# Minimum cap thickness for a threshold-variability target

**Statement.** Let the threshold voltage of a gate stack depend on the thickness $t$ of its metal cap as

$$V_T(t)=V_\infty+\Delta V\,e^{-t/b},\qquad b>0,\quad \Delta V\neq 0 .$$

Let the thickness vary from device to device with mean $t$ and a standard deviation $\sigma_t$ that does not depend on $t$. To first order in $\sigma_t/b$, the threshold spread caused by the cap is

$$\sigma_V(t)=\frac{|\Delta V|}{b}\,e^{-t/b}\,\sigma_t ,$$

and the requirement $\sigma_V\le s$ is met exactly when

$$t\ \ge\ t_{\min}=b\,\ln\frac{|\Delta V|\,\sigma_t}{b\,s},$$

provided the logarithm is positive. If it is zero or negative, every $t>0$ meets the requirement.

Problems 1 and 2 derive the exponential law for a TiN cap that controls the oxygen supply to HfO₂. Problems 3 and 4 prove the statement, Problem 5 treats noise of finite size, and Problem 6 applies the results.

**Conventions.** The coordinate $z$ runs from the top of the cap ($z=0$) to the HfO₂ ($z=t$). The elementary charge is $e>0$. Thickness is uniform within a device and varies between devices. The threshold is that of an n-channel transistor, with gate voltage counted from the source.

## Problem 1. Oxygen passing the cap

Oxygen diffuses through the cap with diffusivity $D$ and is captured there irreversibly at the rate $kc$ per volume, where $c$ is the concentration of mobile oxygen. The top surface is held at $c(0)=c_s$. The HfO₂ takes up oxygen with the flux $v\,c(t)$, where $v$ is a constant velocity. Find the steady flux $J(t)$ into the HfO₂.

### Solution

**Result.** With $b=\sqrt{D/k}$ and $\beta=vb/D$,

$$J(t)=\frac{v\,c_s}{\cosh(t/b)+\beta\sinh(t/b)} .$$

For matched uptake, $\beta=1$, this becomes $J(t)=v\,c_s\,e^{-t/b}$ at every thickness.

**Proof.** In the steady state, diffusion balances capture, so $Dc''=kc$, or $c''=c/b^2$. The condition at the HfO₂ is $-Dc'(t)=v\,c(t)$, or $-b\,c'(t)=\beta\,c(t)$. The function

$$c(z)=c_s\,\frac{\cosh\frac{t-z}{b}+\beta\sinh\frac{t-z}{b}}{\cosh\frac tb+\beta\sinh\frac tb}$$

satisfies the differential equation and equals $c_s$ at $z=0$. At $z=t$ its numerator is 1, while $-b$ times the derivative of the numerator is $\beta$, so the second condition holds too. The flux is $v\,c(t)$, which is the stated result. For $\beta=1$ the denominator is $\cosh(t/b)+\sinh(t/b)=e^{t/b}$.

For other values of $\beta$, writing the hyperbolic functions as exponentials gives

$$J(t)=\frac{2\,v\,c_s\,e^{-t/b}}{1+\beta+(1-\beta)e^{-2t/b}} .$$

As $t/b\to\infty$ the last term of the denominator vanishes. The decay length is then still $b$, and the prefactor is $2vc_s/(1+\beta)$. The following problems take $\beta=1$, which means $v=\sqrt{Dk}$.

## Problem 2. From oxygen to threshold

The HfO₂ contains a sheet of oxygen vacancies, each with charge $+2e$, at a distance $d$ from the cap. Each arriving oxygen atom fills one vacancy and removes its charge. The steady flux of Problem 1 acts for a time $\tau$, and the sheet holds enough vacancies for all arriving atoms. The permittivity between cap and sheet is $\varepsilon$. The gate work function and all other charges stay fixed. Find $V_T(t)$.

### Solution

**Result.**

$$V_T(t)=V_\infty+\Delta V\,e^{-t/b},\qquad \Delta V=\frac{2e\,n_0\,d}{\varepsilon},\qquad n_0=v\,c_s\,\tau .$$

Here $V_\infty$ is the threshold with no vacancy filled.

**Proof.** The number of filled vacancies per area is $n(t)=J(t)\,\tau=n_0e^{-t/b}$. The sheet charge therefore changes by $\Delta Q=-2e\,n(t)$.

At threshold the semiconductor charge is fixed, so by Gauss's law the field between sheet and semiconductor is fixed as well. Count the field as positive when it points from gate to semiconductor. Across the sheet the displacement rises by the sheet charge. Since its value below the sheet is fixed, the field between cap and sheet changes by $-\Delta Q/\varepsilon$. This change acts over the distance $d$, and the gate voltage at threshold changes by

$$-\frac{\Delta Q\,d}{\varepsilon}=\frac{2e\,n(t)\,d}{\varepsilon}.$$

Inserting $n(t)$ gives the result. A thicker cap lets less oxygen through, leaves more positive charge in the oxide and lowers the threshold towards $V_\infty$.

## Problem 3. From thickness noise to threshold spread

A device has the cap thickness $t+\delta$, where $\delta$ has mean zero and standard deviation $\sigma_t$. Find the standard deviation of $V_T$ to first order in $\sigma_t/b$.

### Solution

**Result.**

$$\sigma_V(t)=\frac{|\Delta V|}{b}\,e^{-t/b}\,\sigma_t .$$

**Proof.** To first order in $\delta$,

$$V_T(t+\delta)=V_T(t)+V_T'(t)\,\delta,\qquad V_T'(t)=-\frac{\Delta V}{b}\,e^{-t/b}.$$

The first term is the same for all devices. The variance is therefore $[V_T'(t)]^2\sigma_t^2$, and its positive square root is the result. The absolute value makes it valid for either sign of $\Delta V$.

## Problem 4. The minimum thickness

Find all thicknesses with $\sigma_V(t)\le s$, where $s>0$ and $\sigma_t$ is independent of $t$. Find also the distance of the mean-thickness threshold from $V_\infty$ at the smallest permitted thickness.

### Solution

**Result.** Let $\Lambda=|\Delta V|\,\sigma_t/(b\,s)$. If $\Lambda>1$, the permitted thicknesses are $t\ge t_{\min}=b\ln\Lambda$, and

$$|V_T(t_{\min})-V_\infty|=\frac{b\,s}{\sigma_t}.$$

If $\Lambda\le1$, every $t>0$ is permitted.

**Proof.** Dividing $\sigma_V(t)\le s$ by $s$ gives $\Lambda e^{-t/b}\le1$, or $e^{t/b}\ge\Lambda$. The logarithm is increasing, so this is equivalent to $t\ge b\ln\Lambda$. For $\Lambda\le1$ the right-hand side is not positive, and each positive thickness satisfies the inequality. For $\Lambda>1$, inserting $e^{-t_{\min}/b}=1/\Lambda$ into $|\Delta V|e^{-t/b}$ gives $|\Delta V|/\Lambda=bs/\sigma_t$.

Two consequences follow.

- Replacing $s$ by $s/2$ doubles $\Lambda$ and adds $b\ln2$ to $t_{\min}$, whatever the value of $\Delta V$.
- If an independent source contributes a spread $\sigma_0$ and the total may not exceed $s_{\rm tot}>\sigma_0$, the variances add. The limit to insert is $s=\sqrt{s_{\rm tot}^2-\sigma_0^2}$.

## Problem 5. Noise of finite size

Let $\delta$ be uniformly distributed between $-\sqrt3\,\sigma_t$ and $+\sqrt3\,\sigma_t$, which has standard deviation $\sigma_t$. Find the minimum mean thickness without expanding in $\delta$, for $t\ge\sqrt3\,\sigma_t$, so that no thickness is negative.

### Solution

**Result.** With $u=\sqrt3\,\sigma_t/b$,

$$\sigma_V=|\Delta V|\,e^{-t/b}g(u),\qquad g(u)=\sqrt{\frac{\sinh 2u}{2u}-\frac{\sinh^2u}{u^2}} ,$$

$$t_{\rm u}=b\ln\frac{|\Delta V|\,g(u)}{s}=t_{\min}+b\ln\frac{b\,g(u)}{\sigma_t},$$

provided $t_{\rm u}\ge\sqrt3\,\sigma_t$. The added term is positive, and its leading part for small $\sigma_t/b$ is $2\sigma_t^2/(5b)$.

**Proof.** Put $y=\delta/b$, which is uniform on $[-u,u]$. Then

$$\langle e^{-y}\rangle=\frac1{2u}\int_{-u}^{u}e^{-y}\,dy=\frac{\sinh u}{u},\qquad \langle e^{-2y}\rangle=\frac{\sinh2u}{2u}.$$

The variance of $e^{-y}$ is $\langle e^{-2y}\rangle-\langle e^{-y}\rangle^2=g^2$. Multiplication by $|\Delta V|e^{-t/b}$ gives $\sigma_V$, and solving $\sigma_V=s$ gives $t_{\rm u}$.

For the sign of the correction, use $\sinh^2u=(\cosh2u-1)/2$ and expand both terms:

$$g^2=\sum_{n=1}^{\infty}\frac{4^n}{(2n+1)!}\,\frac{n}{n+1}\,u^{2n}=\frac{u^2}{3}+\frac{4u^4}{45}+\dots$$

All coefficients are positive, so $g^2>u^2/3=\sigma_t^2/b^2$ and the added logarithm is positive. With $u^2=3\sigma_t^2/b^2$,

$$\frac{b^2g^2}{\sigma_t^2}=1+\frac45\,\frac{\sigma_t^2}{b^2}+\dots$$

Half the logarithm of this expression, multiplied by $b$, starts with $2\sigma_t^2/(5b)$.

## Problem 6. TiN cap over HfO₂

Apply the results to a model TiN/HfO₂ stack with matched uptake and the following data. The entries marked "assumed" are model parameters, so the resulting thickness belongs to the model.

| Quantity | Value | Status |
|---|---|---|
| Oxygen diffusivity in the cap, $D$ | 4 × 10⁻¹⁴ cm²/s | assumed |
| Capture rate constant, $k$ | 1 s⁻¹ | assumed |
| Mobile oxygen at the top, $c_s$ | 3 × 10¹⁷ cm⁻³ | assumed |
| Vacancies in the sheet | 10¹³ cm⁻² | assumed |
| Distance from cap to sheet, $d$ | 2 nm | assumed |
| Relative permittivity of the oxide | 20 | assumed |
| Duration of the steady flux, $\tau$ | 100 s | given |
| Thickness noise, $\sigma_t$ | 0.2 nm | given |
| Permitted threshold spread, $s$ | 2 mV | given |

### Solution

**Result.** The first-order minimum thickness is 4.770 nm. For uniformly distributed noise without expansion it is 4.778 nm.

**Proof.**

1. **Decay length.** $b=\sqrt{D/k}$ is 2 nm, and matched uptake means $v=\sqrt{Dk}$, which is 2.00 × 10⁻⁷ cm/s.

2. **Threshold amplitude.** $n_0=vc_s\tau$ is 6.00 × 10¹² cm⁻². This is less than the number of vacancies in the sheet, as Problem 2 requires. Hence $\Delta V=2en_0d/\varepsilon$ is 217 mV.

3. **Minimum thickness.** The ratio $\Lambda=\Delta V\sigma_t/(bs)$ is 10.9. It exceeds 1, so the logarithm is positive and $t_{\min}=b\ln\Lambda$ gives the first-order value above.

Each doubling of the thickness noise moves the crossing with the limit $s$ to a cap thicker by the same amount, $b\ln2$. The curves show the first-order spread $\sigma_V(t)$ on a logarithmic scale for $\sigma_t$ equal to 0.1, 0.2 and 0.4 nm, with $b$ and $\Delta V$ fixed at 2 nm and 217 mV. For the given noise, the middle line meets the limit of 2 mV at $t_{\min}$, and all thicker caps lie below it.

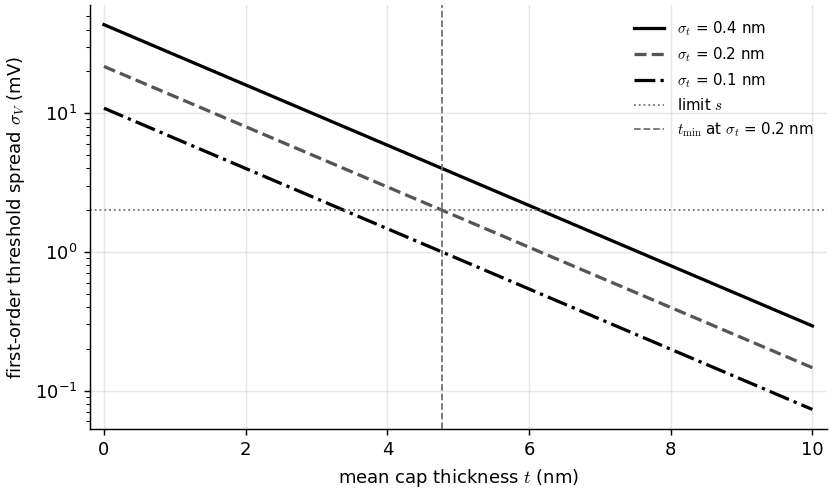

4. **Remaining offset.** At $t_{\min}$ the threshold still lies $bs/\sigma_t$, or 20 mV, above $V_\infty$. The variability target thus fixes the spread, while the offset has to be included in the nominal threshold.

5. **Finite noise.** At $t_{\min}$ the uniform distribution of Problem 5 gives a spread of 2.008 mV, which is above the limit. Adding $b\ln(bg/\sigma_t)$, or 0.00799 nm, brings the spread to $s$. The thinnest cap in the distribution still has positive thickness.

6. **Tighter target.** Halving $s$ would raise the first-order minimum by $b\ln2$, or 1.39 nm, to 6.156 nm.